## Appendix: Gyrotropic frequency of a vortex in a thin CoFeB disc

### Problem

The free layer of a vortex spin-torque oscillator is modelled as a CoFeB disc of radius $R=$ 300 nm and thickness $t=$ 10 nm. The assumed saturation magnetization is $M_s=$ 1.2 × 10⁶ A/m and the assumed $g$ factor is 2. The disc holds a vortex whose core points along $+z$ (polarity $p=+1$).

Current, applied field, damping and anisotropy are set to zero. The restoring potential is taken to be the magnetostatic energy alone. The magnetization is uniform along $z$, the core keeps its shape and is much smaller than $R$, and the results hold to leading order in $t/R$ and in the core displacement divided by $R$.

(a) Derive the angular frequency of the core's orbit and its sense.

(b) Evaluate the gyrotropic constant, the stiffness and the frequency.

(c) For an orbit of radius 30 nm, find the core speed and the potential energy.

### Solution

**Conventions.** The unit vector $\mathbf m$ obeys $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B$ with $\gamma=g\mu_B/\hbar>0$, and $\mathbf B$ is the effective field in tesla. The core sits at $\mathbf X=(X,Y)$ from the disc centre. The circulation is $C=+1$ for counterclockwise in-plane magnetization and $C=-1$ for clockwise, seen from $+z$.

**Equation of motion.** Taking $\mathbf m\times$ the equation of motion gives the part of the field normal to $\mathbf m$:

$$\mathbf B_\perp=\frac1\gamma\,\mathbf m\times\dot{\mathbf m}.$$

Let $\mathbf m$ depend on time through $\mathbf X$. The force on the core is then

$$F_i=-\frac{\partial E}{\partial X_i}=M_s\int\mathbf B\cdot\frac{\partial\mathbf m}{\partial X_i}\,dV
=\frac{M_s}{\gamma}\sum_j\dot X_j\int\mathbf m\cdot\left(\frac{\partial\mathbf m}{\partial X_j}\times\frac{\partial\mathbf m}{\partial X_i}\right)dV .$$

Outside the core $\mathbf m$ lies in the plane. Both derivatives are then in-plane and normal to $\mathbf m$, hence parallel to each other, and the integrand vanishes. Inside the small core the texture shifts rigidly, so $\partial/\partial X_i=-\partial/\partial x_i$. With polar angle $\theta(r)$ of $\mathbf m$, where $\cos\theta$ runs from $p$ at the centre to 0 outside, and an in-plane angle that winds once,

$$\int\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)\,dx\,dy=2\pi\int\sin\theta\,\frac{d\theta}{dr}\,dr=2\pi p .$$

Therefore

$$F_x=-p\,\mathcal G\,\dot Y,\qquad F_y=p\,\mathcal G\,\dot X,\qquad \mathcal G=\frac{2\pi M_s t}{\gamma}.$$

For the potential $\kappa|\mathbf X|^2/2$ the force is $-\kappa\mathbf X$, which gives

$$\dot X=-p\,\omega Y,\qquad \dot Y=p\,\omega X,\qquad \omega=\frac{\kappa}{\mathcal G}.$$

For $\kappa>0$ the core circles counterclockwise if $p=+1$ and clockwise if $p=-1$, seen from $+z$.

**Texture without side charges.** Let the core be displaced by $X$ along $x$, and write $s=X/R$ and $\zeta=(x+iy)/R$. Outside the core take

$$m_x+im_y=iC\,\frac{(\zeta-s)(1-s\zeta)}{|(\zeta-s)(1-s\zeta)|}.$$

This describes the vortex at $\zeta=s$ and an image vortex at $\zeta=1/s$. On the rim, where $|\zeta|=1$, the numerator product equals $\zeta\,|1-s\zeta|^2$. The magnetization is thus tangential there and the side face carries no charge.

**Volume charge.** Use polar coordinates $(r,\chi)$ about the core. To first order in $s$ the factor $1-s\zeta$ turns $\mathbf m$ by the angle $-Xr\sin\chi/R^2$, so

$$\mathbf m=C\left(\hat{\boldsymbol\chi}+\frac{X r\sin\chi}{R^2}\,\hat{\mathbf r}\right),\qquad
\nabla\cdot\mathbf m=\frac{2CX}{R^2}\sin\chi .$$

For $t\ll R$ this charge acts as a sheet of density $-M_st\,\nabla\cdot\mathbf m=-C\sigma_0\sin\chi$, with $\sigma_0=2M_stX/R^2$. The density is already of first order in $X$, so in the energy the origin of $(r,\chi)$ may be moved to the disc centre at leading order. The surface charges of the core are odd in $z$ about the mid-plane and do not interact with this even charge.

**Magnetostatic energy.** Since $C^2=1$,

$$E=\frac{\mu_0\sigma_0^2}{8\pi}\iint\frac{\sin\chi\,\sin\chi'}{|\mathbf r-\mathbf r'|}\,d^2r\,d^2r' .$$

At fixed $\psi=\chi'-\chi$, integration over $\chi$ turns the sines into $\pi\cos\psi$. The regions $r'<r$ and $r'>r$ contribute equally. With $r'=ur$ in the first, the integral over $r$ gives $R^3/3$, and

$$E=\frac{\mu_0\sigma_0^2R^3}{12}\,J,\qquad
J=\int_0^1\!u\,du\int_0^{2\pi}\!\frac{\cos\psi\,d\psi}{\sqrt{1+u^2-2u\cos\psi}} .$$

$J$ is an integral over a unit disc of $\cos\psi$ divided by the distance $\ell$ to the rim point $(1,0)$. Take polar coordinates about that point, with $\beta$ measured from the inward normal and $0<\ell<2\cos\beta$. Then $\cos\psi=(1-\ell\cos\beta)/\sqrt{1-2\ell\cos\beta+\ell^2}$. Substituting $\ell=w+\cos\beta$ and dropping the part odd in $w$,

$$J=\int_{-\pi/2}^{\pi/2}\!d\beta\int_{-\cos\beta}^{\cos\beta}\frac{\sin^2\beta\,dw}{\sqrt{w^2+\sin^2\beta}}
=4\int_0^{\pi/2}\sin^2\beta\,\ln\cot\frac\beta2\,d\beta .$$

Write $\sin^2\beta=(1-\cos2\beta)/2$. The first part follows from $y=\tan(\beta/2)$, the second from integration by parts:

$$\int_0^{\pi/2}\ln\cot\frac\beta2\,d\beta=2\Lambda,\qquad
\int_0^{\pi/2}\cos2\beta\,\ln\cot\frac\beta2\,d\beta=\int_0^{\pi/2}\cos\beta\,d\beta=1 .$$

Here $\Lambda=-\int_0^1\ln y\,(1+y^2)^{-1}dy=$ 0.91597 is Catalan's constant. Hence $J=2(2\Lambda-1)$.

**(a) Result.** Inserting $\sigma_0$ and comparing $E$ with $\kappa X^2/2$,

$$\kappa=\frac{4(2\Lambda-1)}{3}\,\frac{\mu_0M_s^2t^2}{R},\qquad
\boxed{\;\omega=\frac{2(2\Lambda-1)}{3\pi}\,\gamma\mu_0M_s\,\frac tR\;}$$

The numerical prefactor of $\omega$ is 0.17654. The short form $5/(9\pi)=$ 0.17684 exceeds it by 0.17 per cent. Since $2\Lambda>1$, $\kappa$ is positive. The circulation $C$ has dropped out, so the polarity alone sets the sense; for $p=+1$ the orbit is counterclockwise seen from $+z$.

**(b) Numbers.** The inputs combine to

- $\gamma=g\mu_B/\hbar=$ 1.76 × 10¹¹ rad s⁻¹ T⁻¹
- $\mu_0M_s=$ 1.51 T
- $t/R=$ 0.0333

The gyrotropic constant has the unit (A/m)·m/(s⁻¹ T⁻¹) = A s T = kg/s:

$\mathcal G=2\pi M_st/\gamma=$ 4.29 × 10⁻¹³ kg/s.

The stiffness has the unit (J/m³)·m²/m = J/m² = N/m:

$\kappa=$ 1.11 × 1.81 × 10⁶ J/m³ × (10 nm)² / (300 nm) = 6.69 × 10⁻⁴ N/m.

Their ratio has the unit (kg/s²)/(kg/s) = s⁻¹:

$\omega=\kappa/\mathcal G=$ 1.56 × 10⁹ rad/s.

The frequency is $f=\omega/2\pi=$ **248 MHz**, and the period is 4.03 ns.

The frequency falls as the disc widens, and at any given radius it doubles when the thickness doubles. The curves show the leading-order $f=\omega/2\pi$ against $R$ for $t=$ 5, 10 and 20 nm, with $M_s=$ 1.2 × 10⁶ A/m and $g=$ 2 held fixed.

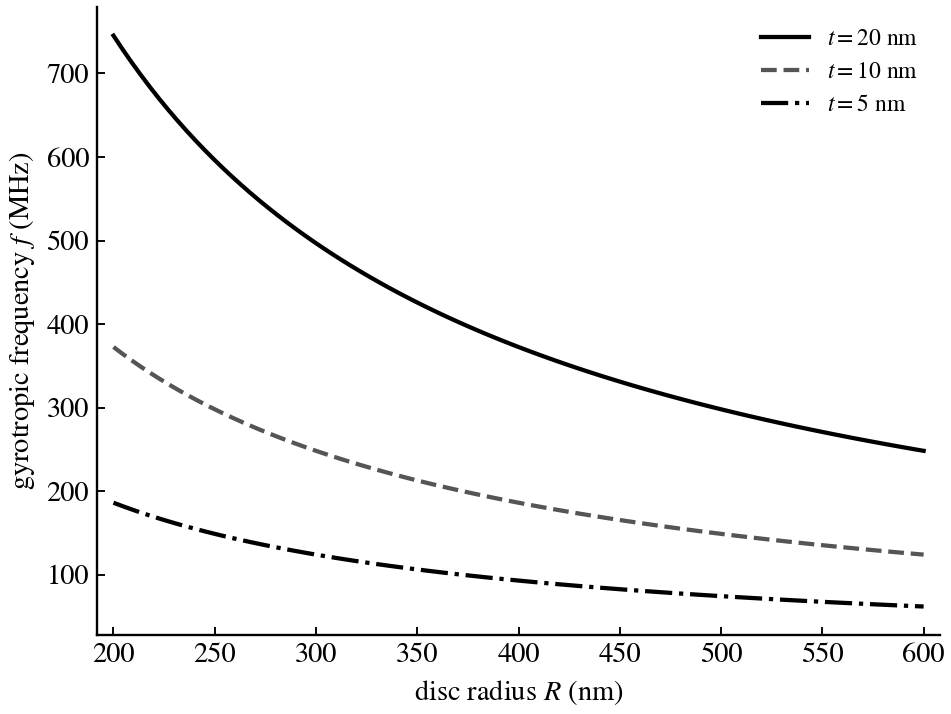

**(c) Orbit.** The core speed is $v=\omega|\mathbf X|=$ 46.8 m/s. The potential energy is $\kappa|\mathbf X|^2/2=$ 3.01 × 10⁻¹⁹ J, or 1.88 eV. These values belong to the model disc with the assumed $M_s$ and $g$.